NAND string current and back-pattern threshold shift

RESULT

A NAND string of N floating-gate cells is read with bit-line voltage V_BL and pass voltage V_pass on the unselected word lines. Each pass cell i has the low-potential resistance

R_i = L/[W μ C_eff (V_pass − V_T,i)], C_eff = α_G C_ox,

and the string current obeys I ≤ V_BL/ΣR_i. For N identical, equally biased cells it falls as 1/N.

Let R_S and R_D be the resistances on the source side and the drain side of the selected cell, taken at the sense current I. Their changes shift the apparent threshold by

source side: dV_T = (m + r) I dR_S/α_G
drain side: dV_T = r I dR_D/α_G

with m = 1 + C_dep/C_ox. In saturation r equals the coefficient λ of drain-induced barrier lowering (DIBL). With λ = 0 the source side gives m I dR_S/α_G and the drain side gives zero. Below saturation r also contains a term from the loss of drain-source voltage.

CONVENTIONS AND PREMISES

The cells are n-channel. Potentials are measured from the body, which is grounded together with the source line. Current counts as positive from bit line to source line. Cells are numbered 1 to N from the source end, and the select transistors drop no voltage.

V_T,i is the control-gate threshold of cell i with source and drain at zero. The floating-gate overdrive is u = α_G(V_CG − V_T,i), with a constant gate coupling ratio α_G and no coupling from the channel to the floating gate. The apparent threshold is the control-gate voltage at which the string carries the sense current.

Current flows by drift with constant mobility μ. C_ox and C_dep are constant capacitances per area, and β = W μ C_ox/L. DIBL is included in the selected cell and left out in the pass cells.

PROBLEM 1. The pass cell as a resistor

Show that a pass cell inverted along its whole length, with end potentials 0 ≤ V_a ≤ V_b, carries

I = β[u(V_b − V_a) − m(V_b² − V_a²)/2],

and that V_b − V_a ≥ I R_i.

Solution. In inversion the surface potential follows the channel potential V one to one. Raising V by dV at fixed floating-gate potential lowers the charge across the oxide by C_ox dV and raises the depletion charge by C_dep dV. The inversion charge per area therefore falls by (C_ox + C_dep)dV = m C_ox dV, which gives

q(V) = C_ox(u − mV).

Drift gives I dx = W μ q(V) dV. Integration over the length L gives the stated current. Solving it for the voltage drop,

V_b − V_a = I/(βu) + m(V_b² − V_a²)/(2u).

The first term is I R_i, because βu = W μ C_ox α_G(V_pass − V_T,i)/L. The second term is not negative, which proves the inequality. When both potentials tend to zero, the ratio of drop to current tends to R_i.

Numbers. Consider a model string with these assumed parameters: W = 20 nm, L = 20 nm, μ = 100 cm²/(V s), C_ox = 0.5 µF/cm², C_dep = 0.1 µF/cm², α_G = 0.6 and V_pass = 6 V. The assumed thresholds are −2 V for an erased cell and 3 V for a programmed cell. Then m = 1.2, and R_i is 4.17 kΩ erased and 11.1 kΩ programmed.

PROBLEM 2. The on-current of the string

Show that I ≤ V_BL/ΣR_i, with the sum over the pass cells. Show also that N identical cells, all at V_pass and inverted throughout, carry

I = (β/N)(u V_BL − m V_BL²/2).

Solution. The drops of all cells add up to V_BL. Each pass cell drops at least I R_i by Problem 1, and the selected cell drops a non-negative voltage. Hence V_BL ≥ I ΣR_i. If the selected cell is also at V_pass and inverted throughout, its own R_i joins the sum by the same argument.

For identical cells, add the current law of Problem 1 over all N cells. The left side gives NI. On the right the differences telescope, leaving β(u V_BL − m V_BL²/2). Division by N gives the result. At fixed V_BL and u, doubling N halves the current.

Numbers. Take an assumed N = 64 and V_BL = 0.5 V, with every cell programmed and at V_pass. The bound is 0.703 µA and the current of the model is 0.586 µA. The current lies below the bound because the channel potential takes away part of the overdrive.

PROBLEM 3. The two ends of the selected cell

At a fixed sense current I, show that the source potential V_S of the selected cell depends on the source-side cells alone, and its drain potential V_D on V_BL and the drain-side cells alone. For n equal pass cells on the side in question, inverted throughout, show that

V_S = [u − √(u² − 2mnI/β)]/m
V_D = [u − √((u − mV_BL)² + 2mnI/β)]/m.

Solution. Completing the square in the law of Problem 1 gives

(u − mV_a)² − (u − mV_b)² = 2mI/β.

In an inverted cell both brackets are positive, so the current and one end potential fix the other. Starting from zero at the source line and moving up cell by cell yields V_S. Starting from V_BL and moving down yields V_D. Neither path passes through the selected cell or the cells beyond it.

For n equal cells the squares telescope, and the right side becomes 2mnI/β. On the source side set V_a = 0 and V_b = V_S. On the drain side set V_a = V_D and V_b = V_BL. Taking the positive root in each case gives the two formulas.

Numbers. Let the assumed sense current be 100 nA and put all n = N − 1 pass cells on one side.

Source side: V_S = 26.3 mV if they are erased, 71.7 mV if programmed.
Drain side: V_D = 470 mV if they are erased, 400 mV if programmed.

PROBLEM 4. From resistance change to threshold shift

Let DIBL raise the overdrive of the selected cell to u + λV_DS, with V_DS = V_D − V_S and constant λ. Prove the two shift formulas of the Result, and show that at sense current I

r = λ for V_DS ≥ V_sat
r = λ + (m/2)[(V_sat/V_DS)² − 1] for V_DS < V_sat

where V_sat = √(2I/(mβ)).

Solution. Define w_S = u + λV_DS − mV_S at the source end, and let w_D be u + λV_DS − mV_D if this is positive and zero otherwise. The inversion charge per area is C_ox w_S at the source end and C_ox w_D at the drain end. Integrating the charge along the channel gives

I = β(w_S² − w_D²)/(2m).

Its derivatives are

∂I/∂u = β(w_S − w_D)/m
∂I/∂V_D = βw_D + λ ∂I/∂u
∂I/∂V_S = −βw_S − λ ∂I/∂u.

Define r = (∂I/∂V_D)/(∂I/∂u). Then

r = λ + m w_D/(w_S − w_D)
−(∂I/∂V_S)/(∂I/∂u) = λ + m w_S/(w_S − w_D) = m + r.

Holding I constant requires du = (m + r)dV_S − r dV_D. The selected cell keeps its stored charge, so du = α_G dV_CG, and dV_CG is the shift of the apparent threshold.

The side resistances at the sense current are R_S = V_S/I and R_D = (V_BL − V_D)/I. At fixed I and V_BL, dV_S = I dR_S and dV_D = −I dR_D. Substitution gives

dV_T = [(m + r) I dR_S + r I dR_D]/α_G.

In saturation w_D = 0, so r = λ. At the edge of saturation w_S = mV_DS and I = βmV_DS²/2, which identifies V_DS there as V_sat.

Below saturation w_S − w_D = mV_DS and w_S² − w_D² = 2mI/β = m²V_sat². Therefore

w_D/(w_S − w_D) = (1/2)[(w_S + w_D)/(w_S − w_D) − 1] = (1/2)[(V_sat/V_DS)² − 1],

which completes the proof.

Consequence. For equal changes of R_S and R_D, the source-side shift exceeds the drain-side shift by m I dR/α_G, in saturation and below it. With an assumed λ = 0.05, the drain-side factor r is 0.05 in saturation but 1.85 at V_DS = V_sat/2. The latter is larger than m, so the drain side is protected by saturation and loses that protection when V_DS becomes too small.

The source-side factor m + r lies above the drain-side factor r by the same amount, m = 1.2, at every V_DS. Both are plotted against V_DS for a selected cell of the model string, at a fixed sense current of 100 nA and with λ = 0.05. They are constant above V_sat = 57.7 mV and rise steeply as V_DS falls below it.

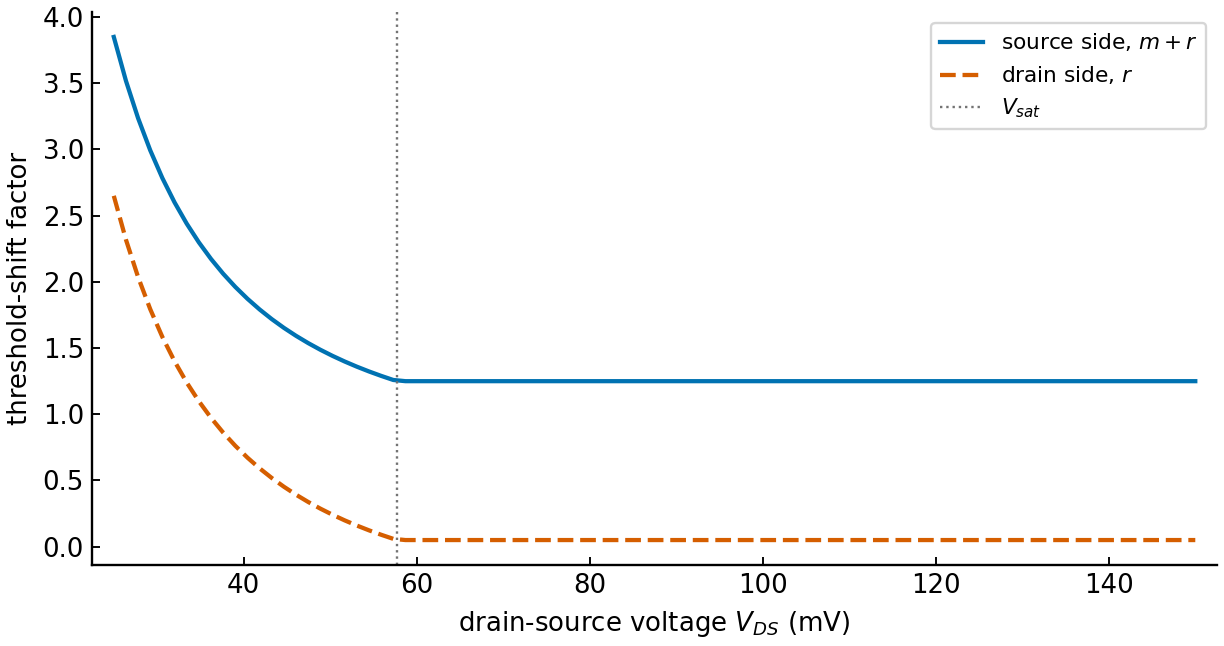

PROBLEM 5. Next to the source select or next to the bit-line select

Cell 1 lies next to the source select and cell N next to the bit-line select. Each is verified in turn with the other N − 1 cells erased. Those cells are then programmed, and the cell is read again at the same V_BL, V_pass and sense current. Find both threshold shifts in the model string, and the programming order that gives the smaller shift for this pair.

Solution. First check saturation. Here V_sat = 57.7 mV. After programming, V_DS is 400 mV for cell 1 and 428 mV for cell N. Both exceed V_sat, and before programming V_DS is larger still. Hence r = λ throughout, and the differential shifts integrate to finite ones:

cell 1: ΔV_T = λ(V_D,erased − V_D,programmed)/α_G
cell N: ΔV_T = (m + λ)(V_S,programmed − V_S,erased)/α_G.

Cell 1 has its source at the source line, so all the changed resistance is on its drain side. Cell N has its drain at V_BL, so all the changed resistance is on its source side. With the potentials of Problem 3:

Cell 1, next to the source select: ΔV_T = 5.84 mV
Cell N, next to the bit-line select: ΔV_T = 94.5 mV

The second shift is 16 times the first. The low-potential resistances of Problem 1, with λ = 0, give m I ΣΔR_i/α_G = 87.5 mV for cell N. The full value is higher because DIBL adds λ to m and because the channel potential reduces the overdrive of the pass cells.

Programming order. If programming runs from the source end to the bit-line end, cell 1 is verified first and later receives the shift of 5.84 mV. Cell N is verified last, with its source-side cells already in their final state, and receives no back-pattern shift. In the reverse order cell N is verified first and later shifts by 94.5 mV, while cell 1 receives none. For this pair in the model string, programming from the source end gives the smaller back-pattern shift.